A lithium atom has two spin-up electrons and one spin-down electron. At the nucleus, the surplus of spin-up over spin-down density acts on the nuclear magnet. Here it comes from an approximate calculation (unrestricted Hartree–Fock) in which each electron feels the average field of the others, and the two spins may have different orbitals. How much of the surplus belongs to the inner core, and how much to the outer, valence electron?

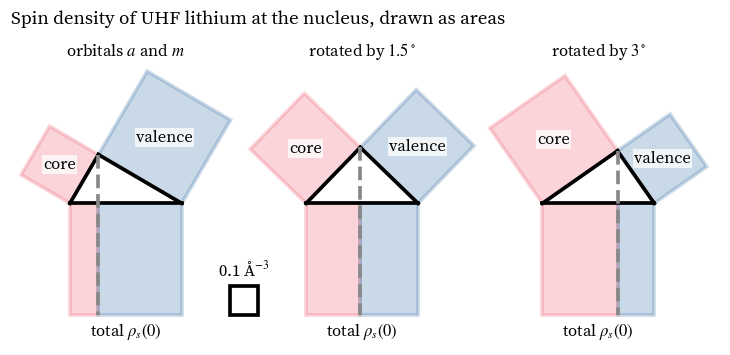

The square under each triangle is the whole surplus. Pythagoras splits it into the two tilted squares, and the dashed line carries that split down. The small black square sets the scale.

From left to right, only one setting changes: the angle by which the two spin-up orbitals are mixed. Mixing leaves the three-electron state, and so the bottom square, untouched. Yet follow the dashed line: a few degrees are enough to change which share is larger.

Why so sensitive? At the nucleus, the core-like orbital $a$ has the value 6.80 Å$^{-3/2}$, the outer orbital $m$ only 1.06. A turn of 3° takes $6.80 \times \sin 3^\circ \approx 0.36$ away from the outer one. That leaves about 0.70, whose square is 0.49 Å$^{-3}$. Check it on the right: about how many black squares would fill the blue tilted one?

Turn 3° the other way and the 0.36 is added instead. The valence share becomes about 2.0 Å$^{-3}$, more than the entire surplus, so the core share is negative and no such triangle can be drawn.

A meaningful split therefore needs a rule for the angle. The left panel uses this one: choose $a$ to resemble the spin-down orbital as closely as possible, and let $m$ be what remains. If the two core electrons had identical orbitals, this rule would give a core share of exactly zero. The pink area on the left thus measures a real difference between them within this calculation.